Flow distribution of a perforated injector

A perforated injector is a straight tube that is fed with gas at one end, is closed at the other, and discharges through a row of holes in its wall. The coordinate x runs along the perforated part from the inlet, x = 0, to the closed end, x = L. The tube has inner radius a and carries N identical, equally spaced holes of radius b < a. The pressure is p(x) inside and has the uniform value p₀ outside.

All flows are molar flows. Q₀ > 0 is the feed, and Q(x) is the flow along the tube, counted positive towards the closed end. The flow is steady, and gravity is left out. The gas is ideal, has molar mass M and a viscosity η that does not depend on pressure, and has the same temperature T everywhere. R is the molar gas constant; an R with a subscript is a flow resistance.

Problem 1. A linear resistance for a compressible gas

Take the flow in a circular channel to be laminar, free of inertia and locally fully developed: the pressure is uniform over each cross section, and the velocity profile is that of a straight pipe at the local pressure gradient. The gas does not slip at the wall. Find the quantity whose drop is proportional to the molar flow. Apply the result to the tube, and to a hole modelled as a channel of the same kind with radius b and effective length ℓ.

Solution. Let y be the distance from the axis and u(y) the axial velocity. Viscous and pressure forces balance when

(η/y) d/dy (y du/dy) = dp/dx.

The solution that is regular on the axis and vanishes at y = a is u = −(dp/dx)(a² − y²)/(4η). Integration over the cross section gives Poiseuille's volume flow, −(πa⁴/8η) dp/dx. The molar density is p/(RT), and p dp/dx = (1/2) d(p²)/dx, so the molar flow is

Q = −[πa⁴/(16ηRT)] d(p²)/dx.

The flow is linear in the gradient of p². We therefore define the driving potential

ψ = p² − p₀²,

which vanishes outside the injector, and define a resistance as a drop in ψ divided by the molar flow that it drives. For the tube,

Q = −(L/R_t) dψ/dx,  R_t = 16ηRTL/(πa⁴).  (1)

R_t is the resistance that the whole length L would offer if the same flow passed through all of it. We take (1) to hold locally in the perforated tube as well.

Along a single hole the molar flow F is constant, so p² falls linearly from its value in the tube to p₀² over the length ℓ. Hence

F = ψ/R_h,  R_h = 16ηRTℓ/(πb⁴).  (2)

If all N holes were held at the same ψ, they would pass the flow Nψ/R_h. Their parallel resistance is thus R_p = R_h/N. The derivation of (1) and (2) has not required p − p₀ to be small compared with p₀.

Problem 2. The hyperbolic-cosine law

Replace the row of holes by a continuous leak with the same total conductance, spread evenly over the length L. Find the outflow per unit length, q(x), and the flow Q(x) that remains in the tube.

Solution. A length dx contains N dx/L holes, each passing ψ/R_h. The outflow per unit length is therefore

q = ψ/(L R_p).  (3)

In a steady state, whatever leaves through the wall is lost from the axial flow:

dQ/dx = −q.  (4)

Differentiating (1) and inserting (3) and (4) gives (L/R_t) d²ψ/dx² = ψ/(L R_p), or

d²ψ/dx² = (m/L)² ψ,  m² = R_t/R_p,  (5)

with m taken positive. The one dimensionless parameter, m², is the ratio of the total tube resistance to the parallel resistance of all the holes.

The general solution of (5) can be written

ψ = A cosh[m(1 − x/L)] + B sinh[m(1 − x/L)].

No gas crosses the closed end, so Q(L) = 0, and by (1) dψ/dx vanishes there. This requires B = 0, and then A = ψ(L). Since q is proportional to ψ,

q(x)/q(L) = cosh[m(1 − x/L)].  (6)

The outflow is largest at the inlet, falls monotonically along the tube, and reaches its smallest value at the closed end with zero slope.

The feed fixes the amplitude. All the gas must leave through the holes, so

Q₀ = ∫₀ᴸ q dx = q(L) L (sinh m)/m.

In terms of the mean outflow q̄ = Q₀/L,

q(x)/q̄ = m cosh[m(1 − x/L)]/sinh m.  (7)

The axial flow at x equals the outflow from everything beyond x. Integrating (7) from x to L gives

Q(x) = Q₀ sinh[m(1 − x/L)]/sinh m.  (8)

The argument has used four premises: the tube flow and the hole flow are linear in the same potential, their resistances are evenly distributed, the outside pressure is uniform, and the far end is closed. Any pair of flow laws that meets these premises gives (6), with the corresponding R_t and R_p.

Problem 3. Uniformity and inlet pressure

(a) Express m through the dimensions of the injector. (b) Find the spread of the outflow and the share of the feed that leaves through the first half of the tube. (c) Find the condition under which q(0) exceeds q(L) by no more than a fraction δ. (d) Find the inlet pressure, and compare narrowing the holes with widening the tube as ways of meeting that condition.

Solution. (a) The factor 16ηRT/π is common to (1) and (2) and cancels in the ratio:

m² = N R_t/R_h = N (L/ℓ)(b/a)⁴.  (9)

Within the premises of Problem 1, the shape of the distribution is fixed by geometry. Changing the feed, the outside pressure, the temperature or the gas leaves q(x)/q̄ unchanged. At a fixed hole spacing N is proportional to L, and so is m. Feeding the same tube at its midpoint, with both ends closed, makes two injectors, each with half the tube resistance and twice the parallel hole resistance; this halves m.

(b) From (6), the ratio of the largest to the smallest outflow is cosh m. From (7), their difference relative to the mean is

[q(0) − q(L)]/q̄ = m (cosh m − 1)/sinh m = m tanh(m/2).  (10)

For small m this tends to m²/2 = R_t/(2R_p). The share of the feed released between x = 0 and x = L/2 follows from (8) and the identity sinh m = 2 sinh(m/2) cosh(m/2):

1 − Q(L/2)/Q₀ = 1 − 1/[2 cosh(m/2)].  (11)

It tends to 1/2 as m → 0 and to 1 as m → ∞. In the second limit (7) takes the form q/q̄ = m exp(−mx/L) near the inlet, so the gas leaves within a distance of order L/m.

(c) The requirement cosh m ≤ 1 + δ is

m ≤ m_δ,  m_δ = arcosh(1 + δ).  (12)

Since cosh m = 1 + m²/2 + …, the condition for small δ becomes R_t ≤ 2δR_p to leading order. The holes must present a much larger resistance than the tube if the tolerance is tight.

(d) Equations (3) and (7) give the potential along the tube,

p(x)² − p₀² = Q₀ R_p m cosh[m(1 − x/L)]/sinh m.  (13)

At x = 0 this defines the input resistance R_in:

p(0)² − p₀² = Q₀ R_in,  R_in = R_p m coth m = R_t (coth m)/m.  (14)

For small m, the expansion m coth m = 1 + m²/3 + … gives R_in ≈ R_p + R_t/3.

Narrowing the holes lowers m at fixed R_t. The function (coth m)/m grows as m falls, so the better uniformity is paid for with a higher inlet pressure. Widening the tube lowers m at fixed R_p. The function m coth m decreases towards 1 as m falls, so this change improves the uniformity and lowers the inlet pressure together.

Problem 4. A finite number of holes

Put the holes at x_j = (j − 1/2)L/N, with j = 1, …, N, and treat each as a point on the tube. Find the flow F_j through each hole without passing to a continuum, and compare it with (7).

Solution. Neighbouring holes are joined by a tube segment of resistance R_t/N. Let ψ_j be the potential at hole j. The flow arriving at an interior hole equals the flow that continues plus the flow that leaves:

(ψ_(j−1) − ψ_j) N/R_t = (ψ_j − ψ_(j+1)) N/R_t + ψ_j/R_h.

Because R_t/(N R_h) = m²/N², this is

ψ_(j−1) − 2ψ_j + ψ_(j+1) = (m/N)² ψ_j.  (15)

No flow continues beyond the last hole. Equation (15) then holds for j = N too if we introduce a fictitious value ψ_(N+1) = ψ_N. Working back from the closed end, the recurrence determines every ψ_j from ψ_N, so its solution is unique up to a factor.

Try ψ_j ∝ cosh[(N + 1/2 − j)θ]. The end condition is met because cosh is even. The identity cosh(z + θ) + cosh(z − θ) = 2 cosh θ cosh z reduces (15) to 2 cosh θ − 2 = (m/N)², that is,

2 sinh(θ/2) = m/N.

Now N + 1/2 − j = N(1 − x_j/L). The hole flows therefore lie on a hyperbolic cosine of the form (6), with m replaced by

m_N = Nθ = 2N arsinh[m/(2N)] = m − m³/(24N²) + ….  (16)

To normalise, put k = N + 1 − j and use

2 sinh(θ/2) cosh[(k − 1/2)θ] = sinh(kθ) − sinh[(k − 1)θ].

The sum over k from 1 to N telescopes, and the hyperbolic cosines add up to sinh(Nθ)/[2 sinh(θ/2)] = (N/m) sinh m_N. Since the hole flows add up to Q₀,

F_j = (Q₀/N) m cosh[m_N(1 − x_j/L)]/sinh m_N.  (17)

As N → ∞ at fixed m, m_N tends to m and F_j approaches q(x_j)L/N, the continuum outflow from one hole spacing. By (16), the relative difference between m_N and m is m²/(24N²) to leading order.

Problem 5. Slip at the walls

Keep the other premises of Problems 1 and 2, but let the gas slip at the walls of tube and holes according to u = −λ du/dy. Take the slip length λ to be inversely proportional to the pressure, with the value λ₀ at p₀. Show that the hyperbolic-cosine law returns, with a changed parameter, in the limit of small feed, and that this limit bounds q(x)/q(L) from above at any feed.

Solution. The velocity profile that meets the new wall condition is

u = −(dp/dx)(a² − y² + 2aλ)/(4η),

and the volume flow is Poiseuille's multiplied by 1 + 4λ/a. The product λp is constant, so we can define two constant pressures,

p_a = 4λ₀p₀/a,  p_b = 4λ₀p₀/b,

with p_b > p_a because b < a. In the tube, the factor p dp/dx of Problem 1 becomes (p + p_a) dp/dx. Equation (1) thus holds with the same R_t and with ψ replaced by

w = (p + p_a)² − (p₀ + p_a)² = (p − p₀)(p + p₀ + 2p_a).

In the same way a hole passes the flow (p − p₀)(p + p₀ + 2p_b)/R_h. Tube and holes now respond to different potentials. In terms of w the outflow is

q = f w/(L R_p),  f = (p + p₀ + 2p_b)/(p + p₀ + 2p_a).

The factor f decreases as p rises. For p ≥ p₀ its largest value is

f₀ = (p₀ + p_b)/(p₀ + p_a) = (1 + 4λ₀/b)/(1 + 4λ₀/a).

Measure distance from the closed end by σ = 1 − x/L, and let a prime denote d/dσ. The balance (4) becomes

w″ = m² f w,  w′ = 0 at σ = 0.

Since w″ has the sign of w, a positive feed requires w to be positive along the whole tube and to rise towards the inlet. The same is then true of p − p₀ and of q. Define

m_s = m √f₀  (18)

and C(σ) = cosh(m_s σ). Then

(w′C − wC′)′ = m²(f − f₀) w C ≤ 0.

The combination w′C − wC′ vanishes at σ = 0, so it is nowhere positive, and w/C cannot increase with σ. The ratio of w at any point to w at the closed end is therefore at most C. The factor f is largest at the closed end, where the pressure is lowest. Multiplying the two ratios gives

q(x)/q(L) ≤ cosh[m_s(1 − x/L)].  (19)

Because q(L) ≤ Q₀/L, this bound shows that q tends to zero everywhere as Q₀ → 0. Then p → p₀ and f → f₀, the equation for w becomes w″ = m_s² w, and (19) becomes an equality. As f₀ > 1, slip makes the distribution at small feed less uniform: it raises the conductance of the narrow holes by a larger factor than that of the tube. An injector with m_s ≤ m_δ meets the tolerance of Problem 3 at any feed within this model.

Problem 6. An ammonia injector in a vertical nitride furnace

A model injector stands upright beside the wafer stack of a furnace for silicon nitride deposition. It is fed from below and closed at the top. Its perforated length is L = 1 m, its inner radius is a = 5 mm, and it has N = 50 holes of radius b = 0.5 mm with an assumed effective length ℓ = 2 mm. The furnace is at T = 1000 K and p₀ = 400 Pa. The feed is Q₀ = 7.5 × 10⁻⁵ mol/s of ammonia, of molecular mass 17 amu. Treat the gas as undecomposed inside the injector, with an assumed viscosity η = 3 × 10⁻⁵ Pa s. All results are those of this model.

(a) Without slip, find m, the distribution of the outflow and the pressures in the tube. (b) Find the flows through the lowest and the highest hole, and compare inertial with viscous stresses in the tube and in the lowest hole. (c) Assume a slip length equal to the mean free path in the form λ = (η/p)√[πRT/(2M)], and find the bound (19). (d) With the holes unchanged, find the tube radius that meets the tolerance δ = 0.1, first without and then with slip.

Solution. (a) Equations (1) and (2) give

R_t = 2.03 × 10⁹ Pa² s/mol,
R_h = 4.07 × 10¹⁰ Pa² s/mol,
R_p = 8.13 × 10⁸ Pa² s/mol.

Hence m² = 2.50, as also follows from (9), and m = 1.58. Equations (6), (7) and (13) give the following values from the bottom of the injector to the top.

x/L | q/q(L) | q/q̄ | p (Pa)
0 | 2.53 | 1.72 | 515
1/4 | 1.79 | 1.22 | 484
1/2 | 1.33 | 0.903 | 464
3/4 | 1.08 | 0.733 | 452
1 | 1 | 0.679 | 449

The bottom releases more than twice as much ammonia per unit length as the top. By (10) the spread is 104 % of the mean outflow, and by (11) the lower half of the injector releases 62.4 % of the feed. The overpressure p − p₀ is 2.35 times as large at the bottom as at the top. This ratio is smaller than the flow ratio cosh m, because the flow follows (p − p₀)(p + p₀) and the second factor also grows towards the inlet.

(b) By (16), m_N is smaller than m by 6.6 × 10⁻⁵. Equation (17) gives F₁ = 2.54 × 10⁻⁶ mol/s for the lowest hole and F_N = 1.02 × 10⁻⁶ mol/s for the highest. Both agree with the continuum values q(x_j)L/N to better than one part in a thousand. Their ratio, 2.50, lies below cosh m because the outermost holes sit half a spacing inside the ends of the perforated length.

Let ρ be the mass density and ū the mean velocity in a hole, so that ρūπb² = MF. The inertial stress has the scale ρū², and the viscous pressure drop is 8ηℓū/b². Their ratio is

ρūb²/(8ηℓ) = MF/(8πηℓ).

For the lowest hole, which carries the largest flow, it is 0.029. The corresponding ratio for the tube, MQ₀/(8πηL), is 0.0017. Both are small compared with 1, consistent with the premise of flow without inertia.

(c) At the furnace pressure the slip length is λ₀ = 0.0657 mm. At that pressure slip multiplies the conductance of a hole by 1 + 4λ₀/b = 1.53 and that of the tube by 1 + 4λ₀/a = 1.05. Thus f₀ = 1.45, and (18) gives m_s = 1.90. With slip, the bottom-to-top ratio q(0)/q(L) tends to cosh m_s = 3.43 at small feed and does not exceed this value at the stated feed.

(d) The tolerance (12) requires m ≤ m_δ = 0.444. By (9), m varies as 1/a² when the holes are unchanged. Without slip the radius must therefore grow by the factor √(m/m_δ) = 1.89, to 9.44 mm. By (14), the inlet pressure then falls from 515 Pa to 474 Pa.

With slip, a tube of that radius has a bottom-to-top ratio of 1.15 at small feed, which misses the tolerance. The condition to impose is m_s = m_δ. Combining (9) and (18) turns it into

a³(a + 4λ₀) = N L b³(b + 4λ₀)/(ℓ m_δ²).

The left side increases monotonically with a, so there is one positive root, a = 10.4 mm. With this inner radius or a larger one, the ammonia outflow of the model injector follows (6) with m_s in place of m at small feed, and by (19) the outflow at the bottom exceeds that at the top by no more than 10 % at the stated feed.

The outflow relative to that at the closed end, q(x)/q(L), is plotted along the injector for the original and the widened tube, with the same N = 50 holes of radius b = 0.5 mm. For a = 5 mm it starts from 2.53 at the inlet without slip and from 3.43 with slip at small feed, whereas for a = 10.4 mm the curve with slip only reaches the tolerance 1 + δ = 1.1. All three curves end with zero slope, and by (19) the two with slip are upper bounds at any feed.

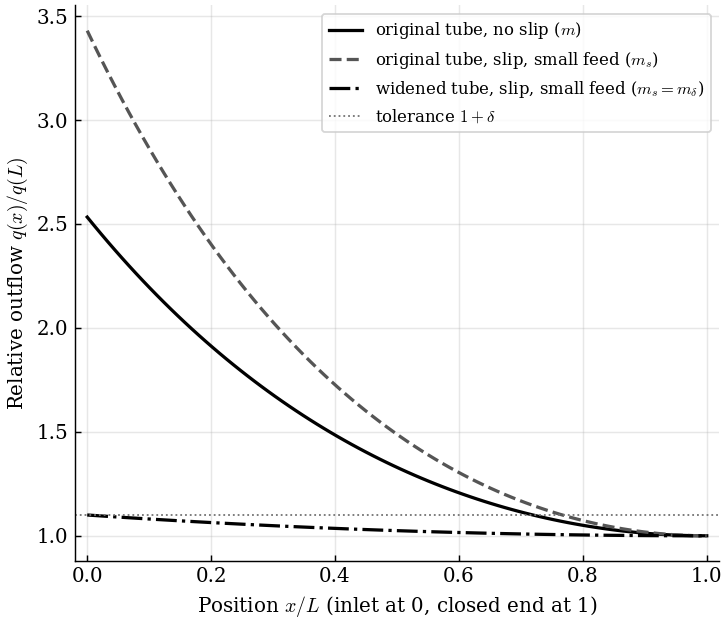

